\section*{How a balanced detector responds to imbalance, skew and frequency}

A balanced homodyne detector divides a local-oscillator (LO) laser between two waveguide photodiodes and subtracts their currents. A fluctuation of the laser power reaches both diodes, so it cancels if the two currents are equal and simultaneous. We derive what remains when they are not, and use the result to predict the effect of five changes to a receiver.

\subsection*{The common-mode residue}

Let the signal port be dark and the LO power be $P[1+n(t)]$. Here $n$ is a stationary classical fluctuation of zero mean, whose one-sided spectral density $R(f)$ is the excess relative intensity noise. The frequency $f=\omega/2\pi$ is that of the power fluctuation, not of the optical carrier. The diodes are linear, without internal gain and with a flat frequency response, and the subtraction adds no noise.

The mean photocurrents are $I_1$ and $I_2=rI_1$, with sum $I=I_1(1+r)$. The skew $\tau$ is the difference in delay from the splitter to the subtraction node, positive when arm 2 is late. The laser fluctuation then produces the output
\begin{equation}
\delta i(t)=I_1\,[\,n(t)-r\,n(t-\tau)\,].
\end{equation}
For a component $n=m\,e^{i\omega t}$ the output amplitude is $mI_1|1-re^{-i\omega\tau}|$. We refer it to $mI$, the sum of the two individual amplitudes, and call the ratio $H$. Since $|1-re^{-i\omega\tau}|^2=1+r^2-2r\cos\omega\tau$ and $\cos\omega\tau=1-2\sin^2(\omega\tau/2)$,
\begin{equation}
H=\frac{\sqrt{(1-r)^2+4r\sin^2(\omega\tau/2)}}{1+r}.
\label{eq:H}
\end{equation}
The common-mode rejection ratio is defined as $\mathrm{CMRR}=-10\log_{10}H^2$, in decibels.

A linear time-invariant filter multiplies a spectral density by its squared modulus, so the intensity-noise density falls from $RI^2$ to $RI^2H^2$. For a given history of the optical power, we take the photoelectrons in the two diodes to be independent Poisson processes. Their shot-noise densities, $2qI_1$ and $2qI_2$ by Schottky's formula with $q$ the elementary charge, therefore add. The output density $S$ and the ratio $Q$ of residual intensity noise to shot noise are
\begin{equation}
S=RI^2H^2+2qI,\qquad Q=\frac{RIH^2}{2q}.
\label{eq:Q}
\end{equation}

\subsection*{A rule for reasoning}

Introduce the normalized imbalance $\epsilon=(1-r)/(1+r)$ and the half phase difference $\theta=\omega\tau/2=\pi f\tau$. Moving the time origin midway between the two arrivals turns the complex response into
\begin{equation}
\frac{e^{i\theta}-re^{-i\theta}}{1+r}=\epsilon\cos\theta+i\sin\theta,
\qquad
H^2=\epsilon^2\cos^2\theta+\sin^2\theta.
\label{eq:quad}
\end{equation}
The imbalance residue and the skew residue are in quadrature, so neither can cancel the other. The derivatives of $H^2$ with respect to $\epsilon$ and $\theta$ are $2\epsilon\cos^2\theta$ and $(1-\epsilon^2)\sin2\theta$. For $|\theta|<\pi/2$ the leakage thus grows with both $|\epsilon|$ and $|\theta|$, which fixes the sign of a response.

For its size, the inequalities $\theta^2-\theta^4/3\le\sin^2\theta\le\theta^2$ give
\begin{equation}
0\le\epsilon^2+\theta^2-H^2\le\theta^2(\epsilon^2+\theta^2).
\end{equation}
Hence $H^2$ falls short of $\epsilon^2+\theta^2$ by a fraction of at most $\theta^2$. Suppose a change multiplies $\epsilon$ by $a$ and $\theta$ by $b$, with $\theta^2\ll1$ before and after. It multiplies $H^2$ by
\begin{equation}
G\approx(1-w)\,a^2+w\,b^2,\qquad w=\frac{\theta^2}{\epsilon^2+\theta^2},
\label{eq:rule}
\end{equation}
where $w$ is the share of the leakage due to skew before the change. We quote $\Delta=10\log_{10}G$, so a positive $\Delta$ means more leakage and a lower CMRR.

\subsection*{The question}

A homodyne detector has an imbalance $1-r$ of 0.1\,\% and is read at 100~MHz. For this model receiver we assume a skew of 1~ps, a total photocurrent of 10~mA, a waveguide group index $n_g=4$, and a flat intensity noise with $10\log_{10}(R\cdot1\,\mathrm{Hz})=-120$. Starting from this state each time, and holding everything else fixed, how do the leakage and $Q$ respond when
\begin{enumerate}
\item[(a)] the readout frequency rises tenfold, to 1.0~GHz;
\item[(b)] a heater trims the splitter to $r=1$ at constant total current;
\item[(c)] the heater overshoots, so that $r$ becomes $1/r$;
\item[(d)] a lossless waveguide section of length $\ell=100$~$\mu$m is inserted after the splitter, in either the late or the early arm;
\item[(e)] the LO power doubles?
\end{enumerate}

\subsection*{Prediction by reasoning}

Initially $\epsilon=5.00 \times 10^{-4}$ and $\theta=3.14 \times 10^{-4}$, so $w=0.28$. Imbalance supplies the larger share of the leakage. The two shares become equal at $f=\epsilon/(\pi\tau)=159$~MHz. In cases (a) to (d), $R$ and $I$ are fixed, so $Q$ changes by the same factor $G$ as $H^2$.

\paragraph{(a) Higher frequency.} The same delay becomes a larger phase difference, and the leakage rises. With $a=1$ and $b=10$, the skew term $\theta^2$ grows a hundredfold while the imbalance term $\epsilon^2$ stays put. Equation~(\ref{eq:rule}) predicts $G\approx1+(10^2-1)w$, or about thirty.

\paragraph{(b) Trimmed splitter.} The leakage falls, but not to zero. Setting $a=0$ leaves $G\approx w$, between a quarter and a third. By Eq.~(\ref{eq:quad}), the remaining $H=|\sin\theta|$ is the lowest value that any splitting ratio can reach.

\paragraph{(c) Overshoot.} Replacing $r$ by $1/r$ reverses the sign of $\epsilon$. Because $H^2$ is even in $\epsilon$, the leakage does not change, although the mean output current $I_1-I_2=\epsilon I$ reverses.

\paragraph{(d) Longer waveguide.} The section adds a group delay $\delta\tau=n_g\ell/c=1.33$~ps, with $c$ the vacuum speed of light. In the late arm it increases the skew: $b=1+\delta\tau/\tau=2.33$, and the leakage somewhat more than doubles. In the early arm it overcompensates: $b=1-\delta\tau/\tau=-0.334$. Since $|b|<1$, the leakage still falls, to about three quarters. Within Eq.~(\ref{eq:rule}), lengthening the early arm helps for $0<\delta\tau<2\tau$. The best length is $c\tau/n_g=74.9$~$\mu$m, which removes the skew and leaves $G\approx1-w$.

\paragraph{(e) More LO power.} Both currents double, so $r$, $\tau$ and the CMRR are unchanged. In Eq.~(\ref{eq:Q}) the residual intensity noise quadruples while the shot noise doubles. Thus $Q$ doubles even though $G=1$.

\subsection*{Calculation}

The table follows from Eqs.~(\ref{eq:H}) and (\ref{eq:Q}) without the small-angle step. Its values belong to the model receiver.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Case & $G$ & $\Delta$ (dB) & CMRR (dB) & $Q$ \\
\hline
Initial state & $1$ & $0$ & $64.57$ & $0.0109$ \\
(a) Tenfold frequency & $29.0$ & $+14.62$ & $49.95$ & $0.316$ \\
(b) Trimmed to $r=1$ & $0.283$ & $-5.48$ & $70.06$ & $0.00308$ \\
(c) $r\to1/r$ & $1$ & $0$ & $64.57$ & $0.0109$ \\
(d) Late arm longer & $2.26$ & $+3.54$ & $61.03$ & $0.0246$ \\
(d) Early arm longer & $0.749$ & $-1.26$ & $65.83$ & $0.00815$ \\
(e) Double LO power & $1$ & $0$ & $64.57$ & $0.0218$ \\
\hline
\end{tabular}
\end{center}

The signs and sizes agree with the predictions. Without rejection ($H=1$), the intensity noise at the initial current would be $3.12 \times 10^{4}$ times the shot noise. With rejection, $Q$ stays below one in all the cases listed.

\subsection*{Which correction to make}

The more effective correction depends on $w$. At 100~MHz, trimming the splitter improves the CMRR by 5.48~dB, whereas removing the skew improves it by 1.44~dB. At 1.0~GHz the skew share is $w=0.975$ and the order reverses: trimming gains 0.11~dB and removing the skew gains 16.1~dB.

At which frequencies is it better to trim the splitter, and at which to remove the skew? The plot shows the CMRR from Eq.~(\ref{eq:H}) against $f$ for the model receiver, with $1-r=0.1\,\%$ and $\tau=1$~ps, and for each correction made alone. The two corrected curves cross at $f=\epsilon/(\pi\tau)=159$~MHz: below it trimming gains more, and above it removing the skew does, holding the CMRR at the imbalance limit of 66.0~dB.

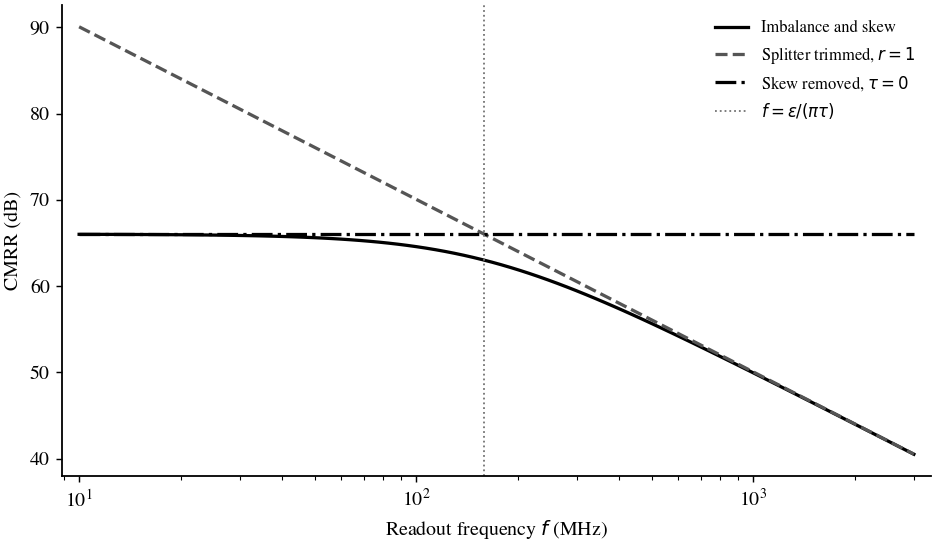

A specification $H\le H_s<1$ can be met if $|\epsilon|\le H_s$. Solving Eq.~(\ref{eq:quad}) on the branch $|\theta|<\pi/2$ then gives the skew budget
\begin{equation}
|\tau|\le\frac{1}{\pi f}\arcsin\sqrt{\frac{H_s^2-\epsilon^2}{1-\epsilon^2}}.
\end{equation}
For a required CMRR of 60~dB at the initial imbalance, the budget is 2.76~ps at 100~MHz and 0.276~ps at 1.0~GHz. If waveguide length is the sole source of skew in the model receiver, the two arms must match to within 207~$\mu$m and 20.7~$\mu$m, respectively.